# Where to put 12 overlay targets for a quadratic wafer grid

**Claim.** Fit a full second-order polynomial, with six coefficients per overlay axis, to $N$ readings on a disc. The determinant of the information matrix is largest when 1/6 of the readings lie at the centre and 5/6 lie evenly round the edge. The largest variance of the fitted surface is then $6s^2/N$. I solve the case of six readings by hand, double it to get 12 targets, and then compare it with every other layout.

## Premises

The wafer is a disc of diameter 200 mm. I assume an edge exclusion of 3 mm, so target centres may lie anywhere within $R=$ 97 mm of the wafer centre. "Edge" below means the circle of radius $R$. Positions are scaled by $R$:

$$u=\rho\cos\theta,\qquad v=\rho\sin\theta,\qquad 0\le\rho\le1 .$$

A reading is the upper-layer position minus the lower-layer position along one axis. Its mean is a polynomial in $1,u,v,u^2,uv,v^2$. The errors along that axis have zero mean, are independent from target to target and share the variance $s^2$. I assume $s=$ 0.6 nm. Each axis gets its own least-squares fit. Targets count as points, and two targets side by side at the centre are both assigned $(0,0)$.

I use an equivalent basis,

$$f=(1,\ \rho\cos\theta,\ \rho\sin\theta,\ \rho^2,\ \rho^2\cos2\theta,\ \rho^2\sin2\theta)^T .$$

The change of basis is a constant invertible matrix. It multiplies every information determinant by the same positive factor and leaves the fitted surface unchanged.

## The smallest case: a pentagon and its centre

Six coefficients need at least six distinct positions. I take the centre and five edge points at $\theta_k=\theta_0+2\pi k/5$, with $k=0,\dots,4$. The fit then passes through all six readings, so I can write it down without inverting a matrix:

$$\hat m=L_c\,y_c+\sum_{k=0}^{4}L_k\,y_k,\qquad L_c=1-\rho^2,$$

$$L_k=\tfrac15\left[\rho^2+2\rho\cos(\theta-\theta_k)+2\rho^2\cos2(\theta-\theta_k)\right].$$

All six functions belong to the model. $L_c$ is 1 at the centre and 0 on the edge. $L_k$ is 0 at the centre, 1 at its own edge point and 0 at the other four, because $1+2\cos\phi+2\cos2\phi=0$ when $\phi$ is a nonzero multiple of $2\pi/5$ that is not a full turn.

Independent errors give $\mathrm{Var}\,\hat m=s^2(L_c^2+\sum_kL_k^2)$. In the sum over $k$, the products of different harmonics cancel and each squared cosine averages to 1/2:

$$\sum_kL_k^2=\tfrac15\left(\rho^4+2\rho^2+2\rho^4\right).$$

Therefore

$$\boxed{\mathrm{Var}\,\hat m=s^2\left[1-\tfrac85\,\rho^2(1-\rho^2)\right]}\qquad(N=6).$$

The angle has dropped out. The variance reaches its maximum $s^2=6s^2/6$ at the centre and all round the edge, including between the targets. Its minimum is $\tfrac35s^2$, at $\rho^2=\tfrac12$.

## Doubling it to 12 targets

I add a second centre target and a second pentagon, which is the first one inverted through the centre. The ten edge targets form a regular decagon. With $\theta_0=0$ the first pentagon is:

| $k$ | $x$ (mm) | $y$ (mm) |
|---|---|---|
| 0 | 97.0 | 0 |
| 1 | 30.0 | 92.3 |
| 2 | -78.5 | 57.0 |
| 3 | -78.5 | -57.0 |
| 4 | 30.0 | -92.3 |

Reversing both signs gives the other five edge targets.

The entries of $\sum ff^T$ contain angular harmonics up to order 4. Over $n$ equally spaced angles, a harmonic of nonzero order $m$ sums to zero unless $n$ divides $m$. So $n\ge5$ removes them all, whatever the rotation. Both six-target sets therefore have the same matrix $\sum ff^T$, and the normal equations make the 12-target fit the average of the two six-target fits. The two are independent, so the variance halves:

$$\mathrm{Var}\,\hat m=\frac{s^2}{2}\left[1-\tfrac85\,\rho^2(1-\rho^2)\right].$$

For the assumed $s$, the standard deviation of the fitted surface is 0.424 nm at the centre and on the edge. It falls to 0.329 nm at a radius of 68.6 mm.

## Why 1/6 and 5/6

Now let a fraction $q$ of the readings lie evenly on the edge, at five or more angles, and $1-q$ at the centre. The information matrix per reading, $M=\frac1N\sum ff^T$, has the block

$$\begin{pmatrix}1&q\\q&q\end{pmatrix}$$

for $(1,\rho^2)$ and the entry $q/2$ for each of the other four functions. Hence

$$\det M=\frac{q^5(1-q)}{16},\qquad \frac{d}{dq}\left[q^5(1-q)\right]=q^4(5-6q).$$

The maximum on $0<q<1$ is at $q=5/6$.

Define $d=f^TM^{-1}f$, so that $\mathrm{Var}\,\hat m=s^2d/N$. Inverting the blocks gives

$$d=\frac{q-2q\rho^2+\rho^4}{q(1-q)}+\frac{2(\rho^2+\rho^4)}{q}.$$

This is convex in $\rho^2$, so its maximum lies at an end of the range: $1/(1-q)$ at the centre or $5/q$ on the edge. The two are equal at $q=5/6$, where

$$d_*=6-\tfrac{48}{5}\,\rho^2(1-\rho^2)\le6 .$$

Dividing by $N=6$ returns the pentagon result.

With $n_c$ centre targets and $n_e=12-n_c$ evenly spaced edge targets, the end values become $s^2/n_c$ and $5s^2/n_e$:

| $n_c$ | $n_e$ | centre variance$/s^2$ | edge variance$/s^2$ | largest standard deviation (nm) |
|---|---|---|---|---|
| 1 | 11 | 1 | 5/11 | 0.600 |
| 2 | 10 | 1/2 | 1/2 | 0.424 |
| 3 | 9 | 1/3 | 5/9 | 0.447 |
| 4 | 8 | 1/4 | 5/8 | 0.474 |

Moving one centre target to the edge doubles the worst variance. Moving one edge target to the centre and respacing the other nine evenly raises it by a factor of 10/9.

The plot below shows the standard deviation of the fitted surface from the wafer centre to the edge for these four layouts, with 12 targets and $s=$ 0.6 nm. For $n_c=2$ the curve is equally high at both ends, and its maximum is the lowest of the four. With one centre target the maximum lies at the centre, and with three or four it lies on the edge.

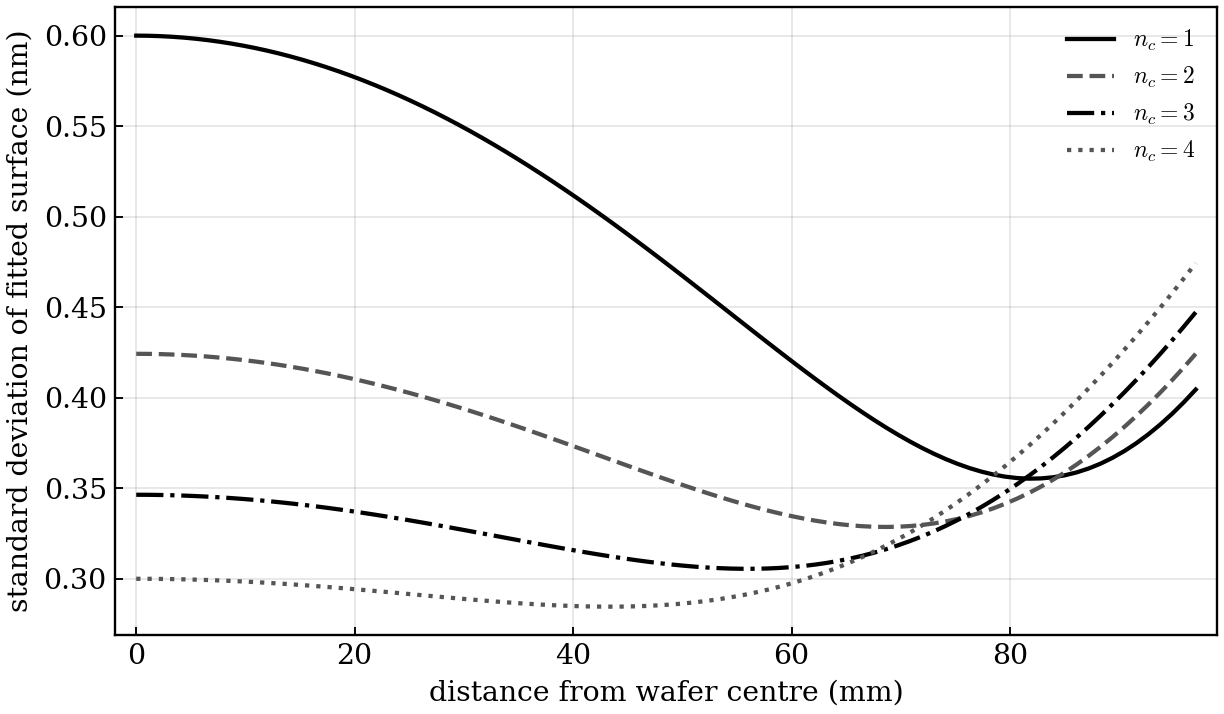

## Comparison with every layout on the disc

So far I have compared centre-plus-edge layouts. Let $M$ now belong to any layout on the disc, and let $M_*$ be the matrix for $q=5/6$. Averaging $d_*$ over the readings of that layout gives

$$\mathrm{tr}(M_*^{-1}M)=\langle d_*\rangle\le6 .$$

The six eigenvalues of $M_*^{-1}M$ are nonnegative. Their geometric mean cannot exceed their arithmetic mean, so

$$\left(\frac{\det M}{\det M_*}\right)^{1/6}\le\frac{\mathrm{tr}(M_*^{-1}M)}{6}\le1 .$$

No layout has a larger determinant.

The worst variance obeys a matching bound. For any layout with invertible $M$, the average of its own $d$ over its own readings is $\mathrm{tr}(M^{-1}M)=6$. Its maximum over the disc is therefore at least 6, and

$$\max\mathrm{Var}\,\hat m\ \ge\ \frac{6s^2}{N}.$$

The pentagon with its centre attains both bounds for $N=6$. Two centre targets and a regular decagon attain both for $N=12$, where the smallest possible worst variance is $s^2/2$.